# Oxygen in a sealed wafer carrier: comments in the margin

**The annotated line.** *A sealed volume $V$ with wall area $A$, thickness $L$ and permeability $P$, in surroundings at partial pressure $p_e$, reaches a small limit $p_m$ at*

$$t_m \simeq \frac{LV}{PA}\,\frac{p_m}{p_e}+\frac{L^2}{6D},$$

*when the wall starts free of the gas and the limit is reached after the permeation transient.*

**Beside "sealed volume".** The gas is oxygen and the volume is a polycarbonate wafer carrier filled with nitrogen. The carrier has been kept in nitrogen until its wall holds no oxygen. At $t=0$ it is sealed and set in air. From then on oxygen enters through the wall alone, the gas inside is well mixed, the temperature is uniform and constant, and the wall counts as a flat sheet. Oxygen neither reacts nor interacts with the dissolved nitrogen, so $p$ denotes the partial pressure of oxygen, whatever the total pressure.

**Beside "permeability".** Let $c$ be the molar concentration of oxygen in the wall. Henry's law at each face reads $c=Kp/(RT)$, with a dimensionless $K$: the ratio of the concentration in the wall to that in the gas. Fick's law has a constant diffusivity $D$. A steady linear profile then carries the molar flux $DK(p_e-p)/(RTL)$. Multiplied by $RT$, this is a flow of pressure times volume per area, and its coefficient is

$$P=KD,$$

in m²/s. A permeability $P_n$ quoted in mol/(m s Pa) enters as $P=RT\,P_n$.

**Beside the numbers.** The wall is a model of the polymer, with assumed $D=$ 5 × 10⁻¹² m²/s and assumed $K=$ 0.2. All times below therefore belong to the model. The given data are $L=$ 3 mm, $A=$ 0.6 m², $V=$ 0.03 m³, $p_e=$ 21000 Pa and $p_m=$ 100 Pa.

## An attempt that is wrong

**Warning beside the whole attempt: its answer is wrong.** It runs as follows.

1. The oxygen balance of the cavity, from $t=0$ on, is
$$V\frac{dp}{dt}=\frac{PA}{L}\,(p_e-p).$$
2. With $p(0)=0$ this gives
$$p=p_e\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{LV}{PA}.$$
3. For $p_m\ll p_e$ the exponential is expanded to first order, and the limit is reached at
$$t_0=\tau\,\frac{p_m}{p_e}.$$

**Wrong answer:** the carrier reaches its limit after 198 h.

## The symptom

**Beside step 3.** Let $p_m$ tend to zero. The attempt then gives a time proportional to $p_m$, as if oxygen entered the cavity at its full steady rate from the first instant. Yet the wall is empty at $t=0$, so the concentration gradient at its inner face is zero.

An inventory shows how much has been overlooked. The steady flux belongs to a linear profile, which holds $\tfrac12 AL\,Kp_e/(RT)$ moles of oxygen. The cavity at its limit holds $Vp_m/(RT)$ moles. The ratio of the two is

$$\frac{KAL}{2V}\,\frac{p_e}{p_m}=\ 1.26.$$

The wall must take up more oxygen than the cavity is allowed to contain, and the attempt has no term for this uptake.

## The faulty line

**Beside step 1.** The fault is the phrase "from $t=0$ on". The right-hand side is the flux of a steady profile, and this wall has no such profile at the start. Steps 2 and 3 follow correctly from step 1 and carry its fault along.

## The mended derivation

**Beside "diffusion lag": where the 6 comes from.** Measure $x$ from the outer face and write $c_0=Kp_e/(RT)$. While $p\ll p_e$, the concentration at the inner face is set to zero:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(0,t)=c_0,\quad c(L,t)=0,\quad c(x,0)=0.$$

Multiply the equation by $x$ and integrate over the wall. Integration by parts gives

$$\frac{d}{dt}\int_0^L x\,c\,dx=D\left[x\frac{\partial c}{\partial x}-c\right]_0^L
=DL\left.\frac{\partial c}{\partial x}\right|_{L}+Dc_0 .$$

The flux into the cavity is $-D\,\partial c/\partial x$ at $x=L$. Let $Q(t)$ be its time integral, in moles per area. Integration over time then yields

$$Q(t)=\frac{Dc_0}{L}\,t-\frac1L\int_0^L x\,c(x,t)\,dx .$$

The first term is the attempt's straight line. The second is the missing uptake, weighted by $x/L$. At late times $c\to c_0(1-x/L)$, the integral tends to $c_0L^2/6$, and

$$Q\to\frac{Dc_0}{L}\,(t-\theta),\qquad \theta=\frac{L^2}{6D}.$$

The cavity pressure is $p=RT\,AQ/V$. Setting $p=p_m$ gives

$$t_m\simeq t_0+\theta .$$

For the model carrier $\theta=$ 83.3 h, and the mended time is 282 h.

**Beside "after the permeation transient".** How late is late? Separation of variables gives the profile at all times:

$$c=c_0\left(1-\frac xL\right)-\sum_{n=1}^{\infty}\frac{2c_0}{n\pi}\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2Dt/L^2}.$$

Put into the formula for $Q$, it leads to

$$\frac{p}{p_e}=\frac1\tau\left[t-\theta+\frac{2L^2}{\pi^2D}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/L^2}\right].$$

At $t=0$ the sum equals $\pi^2/12$ and the bracket vanishes, as it must. For $t>0$ the terms alternate in sign and shrink, so the sum is positive and smaller than its first term. The limit is therefore reached slightly before $t_0+\theta$. It is also reached after $t_0$, because $c\ge0$ makes the uptake term lower $Q$. Hence $t_0+\theta$ is too late by less than

$$\frac{2L^2}{\pi^2D}\,e^{-\pi^2Dt_0/L^2},$$

which is 2.0 h here. Solving the series for $p=p_m$ gives 281 h.

**Beside "lag": an intercept, not a waiting time.** The quantity $\theta$ is the point where the late straight line, extended backwards, meets $p=0$. The pressure itself is already positive there: the series gives 9.8 Pa at $t=\theta$. For a limit equal to that pressure, the true time is $\theta$, while the rule $t_0+\theta$ is late by the whole of the corresponding $t_0$. For such small limits the series has to be solved instead.

The plot below shows the series for the model carrier, with the inner face at zero concentration and $L=$ 3 mm, $p_e=$ 21000 Pa, together with the attempt's line and the late straight line extended backwards to $t=0$. The series leaves zero slowly, is already positive at $\theta$, and then approaches the late line from above. At $p_m=$ 100 Pa it has nearly merged with that line, while the attempt's line crosses the limit much earlier.

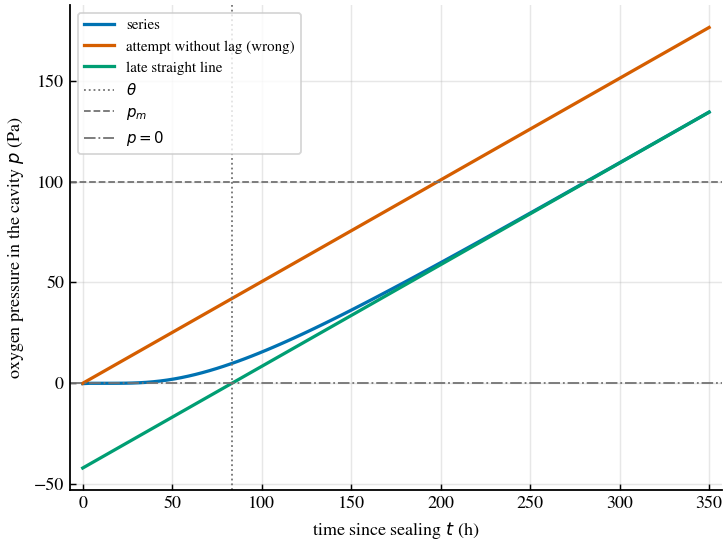

**Beside "starts free of the gas".** The lag also depends on the history of the wall. With an initial profile $c_i(x)$, the same integration over time leaves one more term, and the lag becomes

$$\theta_i=\frac{L^2}{6D}-\frac{1}{Dc_0}\int_0^L x\,c_i(x)\,dx .$$

| Wall at the moment of sealing | $c_i(x)$ | Lag |
|---|---|---|
| kept in nitrogen on both sides | $0$ | $+L^2/(6D)$ |
| purged inside, in air outside, until steady | $c_0(1-x/L)$ | $0$ |
| saturated in air, cavity flushed just before sealing | $c_0$ | $-L^2/(3D)$ |

In the second row the attempt's step 1 has the correct starting flux. In the third row the wall releases stored oxygen into the cavity, and the late straight line is shifted to earlier times. "Purged with nitrogen" thus does not fix the lag until the state of the wall is given.

## What the rising pressure changes

**Beside "small limit".** The derivation held the inner face at zero concentration. To remove that premise, let the face follow the cavity, $c(L,t)=Kp(t)/(RT)$, and define the ratio of the two storage capacities,

$$\varepsilon=\frac{KAL}{V}=\ 0.0120.$$

The difference $c_0-c$ is a sum of terms $a_n\sin(\beta_nx/L)\,e^{-\beta_n^2Dt/L^2}$. The oxygen balance at the inner face requires

$$\beta_n\tan\beta_n=\varepsilon .$$

These modes are orthogonal when the cavity is included in the scalar product with weight $1/\varepsilon$ relative to the wall. The empty start then fixes the coefficients, and

$$\frac{p}{p_e}=1-\sum_{n=1}^{\infty}B_n\,e^{-\beta_n^2Dt/L^2},\qquad
B_n=\frac{2\sin\beta_n}{\beta_n+\sin\beta_n\cos\beta_n}.$$

For small $\varepsilon$ the slowest mode has $\beta_1^2\simeq\varepsilon(1-\varepsilon/3)$ and $B_1\simeq1+\varepsilon/6$. Once the other modes have decayed,

$$p\simeq p_e\left[1-e^{-(t-\theta)/\tau'}\right],\qquad \tau'=\tau+\frac{L^2}{3D}.$$

This is the attempt's exponential with two repairs. The factor $B_1$ moves the origin of time by $\tau\varepsilon/6=L^2/(6D)$, which is the same lag as before. The wall's own capacity lengthens the time constant.

## The size of the error

**Beside the wrong answer.** Solving the sum over modes for $p=p_m$ gives the reference time for this carrier:

| Calculation | Time to reach $p_m$ |
|---|---|
| attempt without lag (wrong) | 198 h |
| mended rule $t_0+\theta$ | 282 h |
| all modes, with rising cavity pressure | 283 h |

The attempt is too short by 84.1 h, or 29.8 % of the reference time. The mended rule differs from the reference by 0.79 h.

The same error can be read as a pressure. At the moment when the attempt announces 100 Pa, the series with the inner face at zero gives 59 Pa.

**Beside the thickness.** Since $t_0\propto L$ and $\theta\propto L^2$, the ratio of the neglected term to the retained one is

$$\frac{\theta}{t_0}=\frac{KAL}{6V}\,\frac{p_e}{p_m}=\frac{\varepsilon}{6}\,\frac{p_e}{p_m}=\ 0.420.$$

The diffusivity has cancelled. A faster-diffusing gas with the same $K$ shortens both times equally and leaves the relative weight of the lag unchanged. A thicker wall, a larger solubility or a tighter limit raises that weight, within the range where the limit is still reached after the transient.